# Depopulation of Rydberg states by blackbody radiation

Dear colleague,

Thermal radiation removes an electron from a hydrogenic level at a rate whose high-temperature limit is proportional to $T/n^2$ and is the same for every orbital angular momentum. I build this result for you in seven problems, bound its distance from the full rate, and apply it to a model of your Rb 60S state at 300 K.

My premises are these. One nonrelativistic electron of mass $m$ and charge $-e$, whose spin I ignore, moves in the potential of an infinitely heavy core, so that $H=p^2/2m+V(\mathbf r)$. The atom is in free space, in isotropic, unpolarized radiation in equilibrium at temperature $T$. Every transition is treated in the electric-dipole approximation and by Fermi's golden rule. I use SI units, with

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c},\qquad a_0=\frac{\hbar}{\alpha mc},\qquad E_h=\alpha^2mc^2 .$$

The initial state $|i\rangle$ is a bound eigenstate of $H$, and $\langle\dots\rangle$ is an expectation value in it. Final eigenstates $|f\rangle$ are counted sublevel by sublevel, and $\sum_f$ includes the integral over the continuum. I write $\mathbf r_f=\langle f|\mathbf r|i\rangle$ and $\omega_f=(E_f-E_i)/\hbar$, so that $\omega_f$ is positive for an upward transition. By the depopulation rate I mean the sum of the rates of all transitions out of $|i\rangle$, with no return to $|i\rangle$ counted.

## Problem 1. One transition in a thermal field

Find the rate of the transition $i\to f$, and split the depopulation rate into a spontaneous and a thermal part.

**Solution.** Quantize the field in a periodic box of volume $L^3$. A mode of frequency $\omega$ and real unit polarization vector $\mathbf u$ contributes $\sqrt{\hbar\omega/2\varepsilon_0L^3}\;\mathbf u\,(a+a^\dagger)$ to the electric field $\mathbf E$ at the atom, and the coupling is $e\,\mathbf r\cdot\mathbf E$. If the mode holds $N$ photons, the squared matrix element of $a^\dagger$ is $N+1$ and that of $a$ is $N$. For a downward transition the golden rule gives the rate of emission into this mode as

$$\frac{2\pi}{\hbar^2}\,\frac{e^2\hbar\omega}{2\varepsilon_0L^3}\,|\mathbf u\cdot\mathbf r_f|^2\,(N+1)\,\delta(\omega-|\omega_f|).$$

For an upward transition you get the absorption rate by replacing $N+1$ with $N$.

Each polarization has $L^3\omega^2\,d\omega\,d\Omega/(2\pi c)^3$ modes in the interval $d\omega$ and the solid angle $d\Omega$. The sum over the two polarizations leaves out the component of $\mathbf r_f$ along the direction of propagation, which carries one third of $|\mathbf r_f|^2$ on angular average. Summing over polarizations and integrating over directions therefore gives $(8\pi/3)|\mathbf r_f|^2$. The volume cancels, and the factor multiplying $N+1$ or $N$ is

$$A_f=\frac{e^2|\omega_f|^3|\mathbf r_f|^2}{3\pi\varepsilon_0\hbar c^3}=\frac{4\alpha}{3c^2}\,|\omega_f|^3\,|\mathbf r_f|^2 .\tag{1}$$

I define $A_f$ by this formula for upward transitions as well as downward ones. In equilibrium the mean of $N$ is given by Planck's law,

$$\bar N_f=\frac1{e^{x_f}-1},\qquad x_f=\frac{\hbar|\omega_f|}{k_BT}.$$

A downward transition then has the rate $A_f(\bar N_f+1)$, and an upward one has the rate $A_f\bar N_f$. The depopulation rate is $\Gamma_{\rm sp}+\Gamma_{\rm bb}$, with

$$\Gamma_{\rm sp}=\sum_{\omega_f<0}A_f,\qquad \Gamma_{\rm bb}=\sum_f A_f\bar N_f .\tag{2}$$

The blackbody rate $\Gamma_{\rm bb}$ contains stimulated emission, absorption to bound states and photoionization. States degenerate with $|i\rangle$ add nothing to it, because $A_f\bar N_f$ vanishes as $\omega_f^2$ when $\omega_f\to0$.

## Problem 2. The sum rule

Replace $\bar N_f$ by its form $1/x_f$ for $\hbar|\omega_f|\ll k_BT$, call the resulting rate $\Gamma_0$, and carry out the sum over final states.

**Solution.** To keep track of the replacement, I write $\bar N_f=g(x_f)/x_f$ with

$$g(x)=\frac{x}{e^x-1},\qquad g(0)=1 .$$

The factor $1/x_f$ removes one power of the frequency from (1), and (2) becomes

$$\Gamma_{\rm bb}=\frac{4\alpha k_BT}{3\hbar c^2}\sum_f\omega_f^2\,|\mathbf r_f|^2\,g(x_f).\tag{3}$$

The rate $\Gamma_0$ is this expression with $g$ set to 1 in every term.

Since $V$ commutes with $\mathbf r$, we have $[H,\mathbf r]=-i\hbar\,\mathbf p/m$. Taking the matrix element between $\langle f|$ and $|i\rangle$ gives

$$\mathbf p_f\equiv\langle f|\mathbf p|i\rangle=im\,\omega_f\,\mathbf r_f .$$

The bound and continuum states together are complete, so $\sum_f|\mathbf p_f|^2=\langle p^2\rangle$, and

$$\sum_f\omega_f^2\,|\mathbf r_f|^2=\frac{\langle p^2\rangle}{m^2}.\tag{4}$$

Inserting this into (3) with $g=1$ gives

$$\Gamma_0=\frac{4\alpha k_BT}{3\hbar}\,\frac{\langle p^2\rangle}{m^2c^2}.\tag{5}$$

For any local potential, the mean kinetic energy of the initial state is thus all you need to know about the atom to obtain $\Gamma_0$.

## Problem 3. The Coulomb potential

From here on take $V=-Z\alpha\hbar c/r$, the potential of a point core of charge $Ze$, whose bound levels are $E_n=-Z^2E_h/2n^2$. Evaluate $\Gamma_0$ for a state with principal quantum number $n$ and orbital quantum number $l$.

**Solution.** In a bound eigenstate the expectation value of $[H,\mathbf r\cdot\mathbf p]$ vanishes. This is the virial theorem, $\langle p^2\rangle/m=\langle\mathbf r\cdot\nabla V\rangle$. For the Coulomb potential $\mathbf r\cdot\nabla V=-V$, so $\langle V\rangle=-\langle p^2\rangle/m$. Adding the kinetic energy gives $E_n=-\langle p^2\rangle/2m$, and hence

$$\frac{\langle p^2\rangle}{m^2}=\left(\frac{Z\alpha c}{n}\right)^2 .\tag{6}$$

With this, (5) becomes the result I am after:

$$\boxed{\;\Gamma_0=\frac{4\alpha^3Z^2k_BT}{3\hbar\,n^2}\;}\tag{7}$$

It is independent of $l$ and of the magnetic quantum number, because $E_n$ is. For numerical work you can write it as $\Gamma_0=C\,Z^2\,(T/T_0)/n^2$, where the reference temperature $T_0$ = 300 K gives $C$ = 2.03 × 10⁷ s$^{-1}$.

## Problem 4. The meaning of the high-temperature condition

The continuum contains arbitrarily high frequencies, so $\hbar|\omega_f|\ll k_BT$ cannot hold for every term of (3). Find a condition under which $\Gamma_{\rm bb}$ is close to $\Gamma_0$, and bound the difference.

**Solution.** Give each final state its share of the sum rule as a weight:

$$w_f=\frac{\omega_f^2\,|\mathbf r_f|^2}{(Z\alpha c/n)^2},\qquad \sum_fw_f=1,\qquad \frac{\Gamma_{\rm bb}}{\Gamma_0}=\sum_fw_f\,g(x_f).\tag{8}$$

The series $1/g=1+x/2+x^2/6+\dots$ has positive coefficients, so $g$ decreases for $x>0$ and stays below 1. For a bound from the other side, use the identity

$$\frac1x-\frac1{e^x-1}=\frac12-\frac12\left(\coth\frac x2-\frac2x\right).$$

The bracket is positive, since $\tanh y<y$ for $y>0$. Multiplying by $x$ gives $1-g<x/2$. Averaging both bounds with the weights $w_f$ yields

$$1-\frac{\bar x}{2}<\frac{\Gamma_{\rm bb}}{\Gamma_0}<1,\qquad \bar x=\sum_fw_f\,x_f .\tag{9}$$

So $\Gamma_0$ is an upper bound on the thermal rate at every temperature, and $\bar x\ll1$ is a sufficient condition for the two to be close.

A second sum rule gives $\bar x$. From (1), (7) and (8) you have $A_f=\Gamma_0w_fx_f$. It follows that $\Gamma_0\bar x=A_\uparrow+\Gamma_{\rm sp}$, where $A_\uparrow$ is the sum of $A_f$ over the upward transitions. The difference $A_\uparrow-\Gamma_{\rm sp}$ contains the signed cube of the frequency. Using $\mathbf p_f=im\omega_f\mathbf r_f$, completeness and $[H,\mathbf p]=i\hbar\nabla V$, we find

$$\sum_f\omega_f^3\,|\mathbf r_f|^2=\frac1{2\hbar m^2}\sum_{j=1}^3\big\langle[p_j,[H,p_j]]\big\rangle=\frac{\hbar}{2m^2}\langle\nabla^2V\rangle .$$

Here $\nabla^2V=4\pi Z\alpha\hbar c\,\delta^3(\mathbf r)$. The density of a Coulomb state at the origin is $Z^3/\pi n^3a_0^3$ for $l=0$ and zero for $l\ge1$. Multiplying by $4\alpha/3c^2$ therefore gives

$$A_\uparrow-\Gamma_{\rm sp}=\frac{8\gamma Z^4}{3n^3}\,\delta_{l0},\qquad \gamma\equiv\frac{\alpha^3E_h}{\hbar},$$

where $\gamma$ = 1.61 × 10¹⁰ s$^{-1}$. Eliminating $A_\uparrow$, we obtain

$$\bar x=\frac1{\Gamma_0}\left(2\Gamma_{\rm sp}+\frac{8\gamma Z^4}{3n^3}\,\delta_{l0}\right).\tag{10}$$

The bracket is finite and independent of temperature, so $\bar x\propto1/T$ and $\Gamma_{\rm bb}/\Gamma_0\to1$ as $T\to\infty$ for every bound state. For $l\ge1$, (9) and (10) combine to

$$\Gamma_0-\Gamma_{\rm sp}<\Gamma_{\rm bb}<\Gamma_0 .$$

For these states, the error you make by using (7) is smaller than the spontaneous rate.

## Problem 5. The competing spontaneous rates

Find the dependence on $n$ of spontaneous emission, first for a circular state, $l=n-1$ with $n\ge2$, and then for a transition from a state of fixed $l$ to a fixed lower level.

**Solution.** With $\rho=Zr/a_0$, the radial functions normalized to $\int_0^\infty R_{nl}^2\,\rho^2d\rho=1$ are

$$R_{nl}=\frac{2\,(2\rho)^l\,e^{-\rho/n}}{n^{l+2}\,(2l+1)!}\sqrt{\frac{(n+l)!}{(n-l-1)!}}\;{}_1F_1\!\left(l+1-n;\,2l+2;\,\frac{2\rho}{n}\right).\tag{11}$$

For a transition to the level $n',l'$, define the scaled energy difference and the radial integral

$$\Delta=\frac12\left(\frac1{n^2}-\frac1{n'^2}\right),\qquad D=\int_0^\infty R_{n'l'}R_{nl}\,\rho^3\,d\rho .$$

The dipole selection rule is $l'=l\pm1$. The sum of the squared angular matrix elements over the final sublevels is $l_>/(2l+1)$, where $l_>$ is the larger of $l$ and $l'$. Summed over these sublevels, (1) becomes

$$A=\frac43\,\gamma Z^4\,|\Delta|^3\,\frac{l_>}{2l+1}\,D^2 .\tag{12}$$

*Circular state.* The selection rule leaves one lower level, with $n'=n-1$ and $l'=n-2$. Both radial functions have the form

$$R_{n,n-1}=\sqrt{\frac{(2/n)^{2n+1}}{(2n)!}}\;\rho^{\,n-1}e^{-\rho/n}.$$

The integrand of $D$ is then a constant times $\rho^{2n}e^{-b\rho}$, with $b=(2n-1)/[n(n-1)]$. The integral of this function is $(2n)!/b^{2n+1}$, which gives

$$D^2=\frac{2^{4n+1}\,n^{2n+2}\,(n-1)^{2n+3}}{(2n-1)^{4n+1}} .$$

Insert this into (12), together with $|\Delta|=(2n-1)/[2n^2(n-1)^2]$ and the angular factor $(n-1)/(2n-1)$:

$$\Gamma_{\rm sp}^{\rm circ}=\gamma Z^4\,\frac{2n-1}{3n^4(n-1)^2}\left[1-\frac1{(2n-1)^2}\right]^{2n}\simeq\frac{2\gamma Z^4}{3n^5}\quad(n\gg1).\tag{13}$$

For large $n$, (10) now gives $\bar x\simeq Z^2E_h/(n^3k_BT)$. For a circular state, the condition $\bar x\ll1$ therefore says that the spacing $Z^2E_h/n^3$ of neighboring levels is small compared with $k_BT$.

*Fixed $l$.* As $n\to\infty$ the square root in (11) approaches $n^{l+1/2}$, so the normalization factor scales as $n^{-3/2}$. The exponential tends to 1. The $j$th term of the hypergeometric series tends to $(-2\rho)^j/[j!\,(2l+2)_j]$, where $(\cdot)_j$ is the rising factorial, and this limit is independent of $n$.

Each term is bounded in magnitude by its limit, and the sum of those magnitudes is at most $e^{\sqrt{8\rho}}$. The fixed lower state decays exponentially in $\rho$, so you may take the limit under the integral, and $n^3D^2$ tends to a finite value. Since $|\Delta|\to1/2n'^2$, (12) shows that the rate of each such transition scales as $n^{-3}$.

## Problem 6. The sums for an S state

Express the spontaneous rate of an $n$S state as a finite sum and compare its dependence on $n$ with (7) and (13). Then enclose $\Gamma_{\rm bb}$ between two finite sums over bound states.

**Solution.** An S state couples to P states, with angular factor 1. For $n'\ne n$ the radial integral between the Coulomb states $n$S and $n'$P is given by Gordon's formula,

$$|D_{n'}|=\frac{4n^2n'^2\sqrt{nn'(n'^2-1)}}{(n'-n)^4}\;q^{\,n+n'}\,\big|F(2-n')-q^2F(-n')\big| ,\tag{14}$$

in which

$$q=\frac{|n'-n|}{n'+n},\qquad F(a)={}_2F_1\!\left(a,\,1-n;\,2;\,-\frac{4nn'}{(n'-n)^2}\right).$$

The series for $F$ terminates, because $1-n$ is zero or a negative integer. From (12) and (8), the spontaneous rate, the weight of a whole P level and its scaled transition energy are

$$\Gamma_{\rm sp}^{\rm S}=\frac43\gamma Z^4\sum_{n'=2}^{n-1}|\Delta_{n'}|^3D_{n'}^2,\qquad w_{n'}=n^2\Delta_{n'}^2D_{n'}^2,\qquad x_{n'}=\frac{Z^2E_h|\Delta_{n'}|}{k_BT}.\tag{15}$$

For $Z=1$ and $T$ = 300 K, equations (7), (13) and (15) give these rates in s$^{-1}$:

| $n$ | $\Gamma_0$, any $l$ | $\Gamma_{\rm sp}$, S state | $\Gamma_{\rm sp}$, circular state |
|---|---|---|---|
| 30 | 2.26 × 10⁴ | 2.11 × 10⁴ | 456 |
| 60 | 5650 | 2690 | 14.0 |

Between the two rows, the total spontaneous rate falls as $n^{-s}$ with $s$ = 2.97 for the S state and $s$ = 5.02 for the circular state. These exponents are close to the 3 and 5 of Problem 5, while $\Gamma_0$ has the exponent 2. Over this range, the ratio $\Gamma_0/\Gamma_{\rm sp}$ thus grows about as $n$ for S states and about as $n^3$ for circular states.

To enclose the thermal rate, choose a cutoff $K>n$ and form the two sums

$$W=\sum_{n'=2}^{K}w_{n'},\qquad G=\sum_{n'=2}^{K}w_{n'}\,g(x_{n'}),$$

leaving out $n'=n$, whose weight is zero. By the sum rule, the remaining bound states and the continuum together have the weight $1-W$. All of them have $x_f\ge x_{K+1}$, and $g$ is positive and decreasing. Their contribution to (8) therefore lies between zero and $(1-W)\,g(x_{K+1})$, so that

$$G<\frac{\Gamma_{\rm bb}}{\Gamma_0}<G+(1-W)\,g(x_{K+1}).\tag{16}$$

These bounds include photoionization without requiring you to compute a continuum matrix element.

## Problem 7. A model of Rb 60S at 300 K

Model the atom as one electron outside a core with $Z=1$. Represent the core by an assumed, round quantum defect $\mu$ = 3, which replaces the label 60 by the effective principal quantum number $n$ = 60 − 3 = 57. Take the initial state to be the Coulomb S state with this $n$, and take the final states to be Coulomb states too. Find the thermal rate and the lifetime, and compare with the circular state of the same $n$.

**Solution.** The numbers that follow rest on the assumed defect and on Coulomb wave functions, so they are the model's and are not properties of real rubidium. Equation (7) gives

$\Gamma_0$ = 6260 s$^{-1}$, or $1/\Gamma_0$ = 0.160 ms.

The assumed defect enters this rate through $1/n^2$; with $\mu=0$ you would have the table's 5650 s$^{-1}$. The spontaneous rate of the model state, from (15), is $\Gamma_{\rm sp}$ = 3130 s$^{-1}$.

Next check the high-temperature condition. The transition to the next higher P level has $x$ = 0.00554, and the ionization threshold lies at $x$ = 0.162. The weighted mean (10), however, is $\bar x$ = 37.9, most of it from the term in $\delta_{l0}$. The lower bound in (9) is then negative, so I turn to (16).

With the cutoff $K$ = 120, the sums are $W$ = 0.761 and $G$ = 0.706, and $g(x_{K+1})$ = 0.938. The ratio $\Gamma_{\rm bb}/\Gamma_0$ therefore lies between 0.706 and 0.931. The full thermal rate of the model lies between 4430 and 5830 s$^{-1}$, and even the lower value exceeds the spontaneous rate.

For the circular state of the same $n$, (13) gives $\Gamma_{\rm sp}$ = 18.1 s$^{-1}$, and (10) gives $\bar x$ = 0.00578. By (9), its thermal rate falls short of $\Gamma_0$ by less than 0.29 percent. The two states share the limit (7), but at 300 K the full thermal rate of the circular state is the larger one.

The temperature $T$ is varied in the plot, which shows these bounds on $\Gamma_{\rm bb}/\Gamma_0$ at fixed $Z=1$, $n$ = 57 and $K$ = 120. The ratio for the circular state is squeezed between its lower bound and 1 as $T$ rises, while that for the model S state approaches the same limit much more slowly. The two S-state bounds nearly coincide at low temperature and separate as the radiation reaches the states beyond the cutoff, whose total weight is $1-W$ = 0.239.

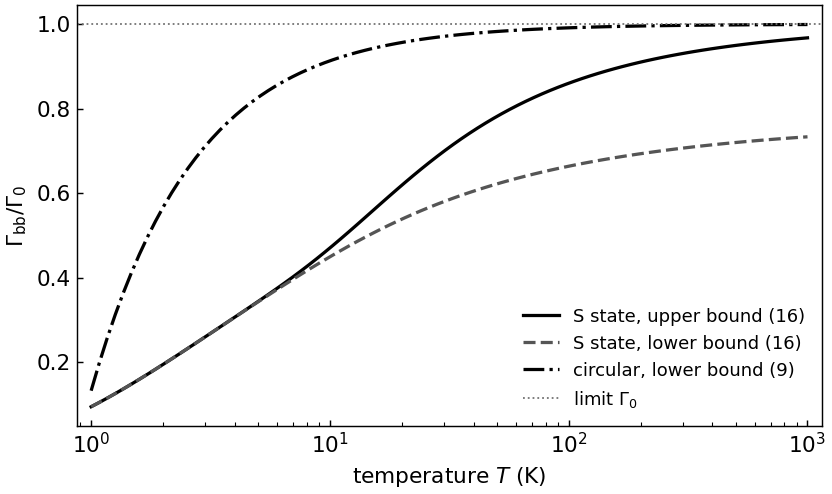

Because $\Gamma_{\rm bb}<\Gamma_0$ and $\Gamma_0\propto T$, you can guarantee $\Gamma_{\rm bb}<\Gamma_{\rm sp}$ by bringing the radiation below the temperature

$$T_*=\frac{3\hbar n^2\,\Gamma_{\rm sp}}{4\alpha^3Z^2k_B}.$$

This is 150 K for the model S state and 0.868 K for the circular state.

Finally, the lifetime against depopulation is $\tau=1/(\Gamma_{\rm sp}+\Gamma_{\rm bb})$. For the model of your 60S state it is 0.319 ms at zero temperature. At 300 K the closed formula (7) gives the lower bound $1/(\Gamma_{\rm sp}+\Gamma_0)$ = 0.106 ms, and the sums in (16) place the lifetime between 0.112 and 0.132 ms.